# Field gain from shifting the channel against a defect band

## 1. Conventions and premises

Energies are electron energies, counted upward, and $q>0$ is the elementary charge. The gate oxide of a pMOSFET fills $0<x<t$, with the channel at $x=0$ and the gate at $x=t$. The zero of energy is tied to the oxide's band edge at $x=0$, so "raising the channel" means raising its levels relative to those of the oxide.

1. The gate is negative. The oxide field between channel and traps has magnitude $F>0$ and points from channel to gate.
2. Each trap has two charge states: neutral (electron present) and positive (electron removed, that is, hole captured).
3. The traps are in equilibrium with the channel, at its Fermi level $E_F$ and temperature $T$.
4. With the electrostatic shift removed, the trap levels are normally distributed with mean $\mu$ and standard deviation $\sigma$. The distribution does not depend on $F$ or on the strain in the channel.
5. All traps lie at one depth $x$, with $0<x<t$. Section 7 replaces this premise by a layer.
6. $E_F$ is a parameter independent of $F$. Section 6 replaces this premise by a channel whose Fermi level moves with the field.

## 2. Level and charge state of one trap

The field points along $+x$, so the potential relative to the interface is $\varphi(x)=-Fx$. Let $G_0$ and $G_+$ be the free energies of the neutral and the positive state, each with its own relaxed lattice and its degeneracy included. The trap level is

$$E=G_0-G_+ .$$

The positive state carries the charge $+q$, so the field adds $q\varphi(x)=-qFx$ to $G_+$ and nothing to $G_0$. With $E_0$ the level without this shift,

$$E=E_0+qFx .$$

The field therefore raises every trap level by $qFx$ relative to the channel Fermi level.

The neutral state holds one electron more than the positive one. The grand-canonical weights are $e^{-(G_0-E_F)/k_BT}$ and $e^{-G_+/k_BT}$. Dividing the second by their sum gives the probability of the positive state:

$$h(E-E_F)=\frac{1}{1+e^{-(E-E_F)/k_BT}} .$$

It rises strictly with $E-E_F$. A level far above $E_F$ has lost its electron and is charged.

## 3. Charged fraction of the defect band

Write $E_0=\mu+\sigma s$, where $s$ has the standard normal density $\phi(s)=e^{-s^2/2}/\sqrt{2\pi}$. Then

$$E-E_F=a+\sigma s,\qquad a=\mu+qFx-E_F .$$

Averaging the charge probability over the band gives

$$f=H(a)=\int_{-\infty}^{\infty}\phi(s)\,h(a+\sigma s)\,ds .$$

Field, depth and Fermi level enter through the single combination $a$. Since $h$ is strictly increasing and $\phi>0$, $H$ is strictly increasing too.

In the limit $k_BT/\sigma\to0$ at fixed $a/\sigma$, $h$ becomes a unit step. The integrand then survives for $s>-a/\sigma$, and the symmetry of $\phi$ gives

$$f=\int_{-a/\sigma}^{\infty}\phi(s)\,ds=\Phi\!\left(\frac{\mu+qFx-E_F}{\sigma}\right),$$

where $\Phi$ is the standard normal distribution function, $\Phi(z)=\tfrac12[1+\operatorname{erf}(z/\sqrt2)]$.

## 4. The field gain

Let the reference channel have Fermi level $E_F$ and field $F_1$. Raise the Fermi level by $\delta>0$ and ask for the field $F_1+\Delta F$ that charges the same fraction of traps at the same temperature:

$$H\big(\mu+q(F_1+\Delta F)x-E_F-\delta\big)=H\big(\mu+qF_1x-E_F\big).$$

A strictly increasing function takes equal values at equal arguments and nowhere else. The arguments must agree, so $qx\,\Delta F-\delta=0$ and

$$\boxed{\;\Delta F=\frac{\delta}{qx}\;}$$

The step used the monotonicity of $H$, not its shape. The gain is therefore the same for the thermal average as for its sharp limit $\Phi$, and it contains neither $\mu$, $\sigma$ nor $F_1$.

If the field is held at $F_1$ instead, the sharp limit gives the reduced fraction

$$f'=\Phi\!\left(\frac{\mu+qF_1x-E_F-\delta}{\sigma}\right)<f .$$

## 5. Threshold shift and oxide voltage

Let $N$ be the number of traps per area and $\varepsilon$ the permittivity of the oxide. The charged traps form a sheet of charge $qNf$ per area. By Gauss's law the field is $F$ on the channel side of the sheet and $F+qNf/\varepsilon$ on the gate side. The magnitude of the voltage across the oxide is

$$V_{ox}=Fx+\left(F+\frac{qNf}{\varepsilon}\right)(t-x)=Ft+\frac{qNf\,(t-x)}{\varepsilon}.$$

The last term is the extra gate voltage needed to keep the channel-side field, and with it the channel charge, unchanged. It is the magnitude of the threshold shift when $f$ is held fixed during the threshold reading:

$$|\Delta V_T|=\frac{qNf\,(t-x)}{\varepsilon}.$$

For equal $N$, $x$, $t$ and $\varepsilon$, equal charging means equal threshold shift. The sheet term then cancels between the two channels, and the permitted increase of oxide voltage is

$$\Delta V_{ox}=t\,\Delta F=\frac{\delta}{q}\,\frac{t}{x}.$$

Since $x<t$, this exceeds $\delta/q$. The energy shift is won back over the depth $x$, while the voltage drops over the whole thickness $t$.

## 6. A Fermi level that moves with the field

A larger field draws more holes into the channel, which moves $E_F$ down relative to the valence subband. Premise 6 is now replaced by a definite channel model:

- The holes occupy one parabolic subband of mass $m$ and spin degeneracy 2, with edge $E_1$.
- $E_1$ does not depend on $F$. Strain raises it to $E_1+\delta$ and leaves $m$ unchanged.
- The channel-side field ends on the holes alone, so their density per area is $p=\varepsilon F/q$.

The density of states per area is $D=m/(\pi\hbar^2)$. Define $u=E_1-E_F$ for the unstrained channel. A state at energy $\epsilon$ below the edge holds a hole with probability $1/(1+e^{(\epsilon-u)/k_BT})$, so

$$p=D\int_0^\infty\frac{d\epsilon}{1+e^{(\epsilon-u)/k_BT}}=Dk_BT\ln\!\left(1+e^{u/k_BT}\right).$$

Solving for $u$ gives

$$u(F)=k_BT\ln\!\left(e^{\nu}-1\right),\qquad \nu=\frac{p}{Dk_BT}=\frac{\pi\hbar^2\varepsilon F}{q\,m\,k_BT}.$$

The Fermi level is $E_1-u(F)$ without strain and $E_1+\delta-u(F)$ with it. Equal arguments of $H$ now require

$$qx\,\Delta F+u(F_1+\Delta F)-u(F_1)=\delta. \tag{A}$$

The slope of $u$ defines a length $\ell$:

$$\frac{du}{dF}=q\ell,\qquad \ell(F)=\frac{\pi\hbar^2\varepsilon}{q^2m}\,\frac{1}{1-e^{-\nu}}>0 .$$

The left side of (A) is zero at $\Delta F=0$ and increases strictly without bound, so (A) has one positive solution. Two bounds follow.

- **Upper bound.** Since $u$ increases, $qx\,\Delta F<\delta$.
- **Lower bound.** Since $\ell$ decreases with $F$, $u$ is concave and $u(F_1+\Delta F)-u(F_1)<q\ell(F_1)\Delta F$. Hence $q[x+\ell(F_1)]\Delta F>\delta$.

Together,

$$\frac{\delta}{q\,[x+\ell(F_1)]}<\Delta F<\frac{\delta}{qx}.$$

The lower bound is also the first-order result for small $\delta$, as linearising (A) shows. The filling of the channel acts like an added trap depth $\ell$. Within this model, $\delta/(qx)$ is an upper limit to the gain.

## 7. Traps spread over a layer

Return to a fixed $E_F$ and to the sharp limit. Let the traps have constant density $n$ per volume in $x_a<x<x_b$, with $0<x_a<x_b<t$, and the same $\mu$ and $\sigma$ at every depth. Take $n$ small enough that the field of the trapped charge is dropped from the level shift $qFx$.

No single $\Delta F$ satisfies $qx\,\Delta F=\delta$ at every depth, so the fractions cannot all be preserved. The total threshold shift can be. Summing the sheet result of Section 5 over depth gives

$$S(F,\delta)=\frac{qn}{\varepsilon}\int_{x_a}^{x_b}(t-x)\,\Phi\!\left(\frac{\mu+qFx-E_F-\delta}{\sigma}\right)dx ,$$

and the gain is defined by $S(F_1+\Delta F,\delta)=S(F_1,0)$.

**Bounds for any $\delta>0$.** The argument of $\Phi$ at depth $x$ changes by $(qx\,\Delta F-\delta)/\sigma$.

- At $\Delta F=\delta/(qx_b)$ this change is negative for every $x<x_b$, so the shift is too small.
- At $\Delta F=\delta/(qx_a)$ it is positive for every $x>x_a$, so the shift is too large.

$S$ is continuous and strictly increasing in $F$. There is thus one solution, and

$$\frac{\delta}{qx_b}<\Delta F<\frac{\delta}{qx_a}.$$

**Small $\delta$.** Let $z(x)=(\mu+qF_1x-E_F)/\sigma$. Since $\Phi'=\phi$, setting the first-order change of $S$ to zero gives

$$\int_{x_a}^{x_b}(t-x)\,\phi(z(x))\,(qx\,\Delta F-\delta)\,dx=0 .$$

Solving for $\Delta F$,

$$\Delta F=\frac{\delta}{q\bar x},\qquad
\bar x=\frac{\int_{x_a}^{x_b}x\,(t-x)\,\phi(z(x))\,dx}{\int_{x_a}^{x_b}(t-x)\,\phi(z(x))\,dx}.$$

The single depth is replaced by a mean depth. Its weight combines the electrostatic lever $t-x$ with the density of trap levels at the Fermi level.

## 8. Numerical illustration: strained-silicon pMOSFET

Take a model strained-silicon pMOSFET with oxide thickness $t=$ 2 nm, reference field $F_1=$ 0.7 V/nm and temperature 400 K. The parameters in this table are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| upward valence-band shift $\delta$ | 40 meV |
| trap depth $x$ | 0.8 nm |
| $E_F-\mu$, unstrained, at $F_1$ | 1.0 eV |
| width $\sigma$ | 0.25 eV |
| relative permittivity of the oxide | 3.9 |
| hole mass $m/m_e$ | 0.5 |
| trap layer $x_a$ to $x_b$ (Section 7) | 0.4 nm to 1.2 nm |

**Reference charging.** The field lifts the levels at depth $x$ by $qF_1x=$ 0.560 eV. The argument of $\Phi$ is

$$z_1=\frac{qF_1x-(E_F-\mu)}{\sigma},$$

which evaluates to −1.76. The sharp limit gives $f=$ 0.0392, and the thermal average $H$ at 400 K gives 0.0439.

**Same field, shifted channel.** With the Fermi level raised by $\delta$ and the field kept at $F_1$, the sharp limit falls to $f'=$ 0.0274, which is 0.700 times the reference fraction.

**Same charging, larger field.** With $E_F$ independent of $F$,

$$\Delta F=\frac{\delta}{qx},$$

which is 0.0500 V/nm, or 7.14 percent of $F_1$. The oxide voltage may rise by $t\,\Delta F=$ 0.100 V.

Equating the charged fractions of the two channels, the step that gives $\Delta F=\delta/(qx)$, is drawn here as a horizontal line that cuts both curves of the sharp limit $f(F)$. The depth $x=$ 0.8 nm, the width $\sigma=$ 0.25 eV, the unstrained $E_F-\mu=$ 1.0 eV and the shift $\delta=$ 40 meV are held fixed. The curve of the raised channel is that of the unstrained one moved to higher field by $\Delta F$, so it reaches the reference fraction at $F_1+\Delta F=$ 0.750 V/nm and lies below the unstrained curve at $F_1$.

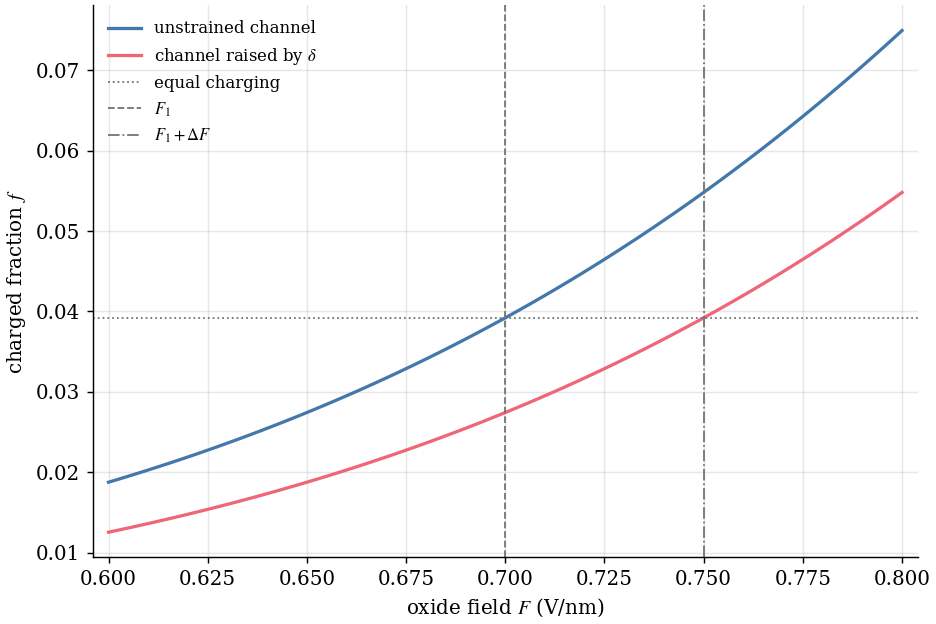

**Channel filling included.** The parameters give $\nu=$ 2.10 and $\ell(F_1)=$ 0.118 nm. Solving (A) numerically gives the gain in the table below, between its two bounds.

**Layer of traps.** At fixed $E_F$ the mean depth is $\bar x=$ 0.962 nm. The table compares the first-order gain with the numerical solution for the full $\delta$.

| Model | $\Delta F$ (V/nm) | $t\,\Delta F$ (V) |
|---|---|---|
| one depth, fixed $E_F$: $\delta/(qx)$ | 0.0500 | 0.100 |
| one depth, moving $E_F$: solution of (A) | 0.0436 | 0.0873 |
| one depth, moving $E_F$: $\delta/[q(x+\ell)]$ | 0.0436 | 0.0872 |
| layer, fixed $E_F$: $\delta/(q\bar x)$ | 0.0416 | 0.0832 |
| layer, fixed $E_F$: equal $S$ | 0.0414 | 0.0828 |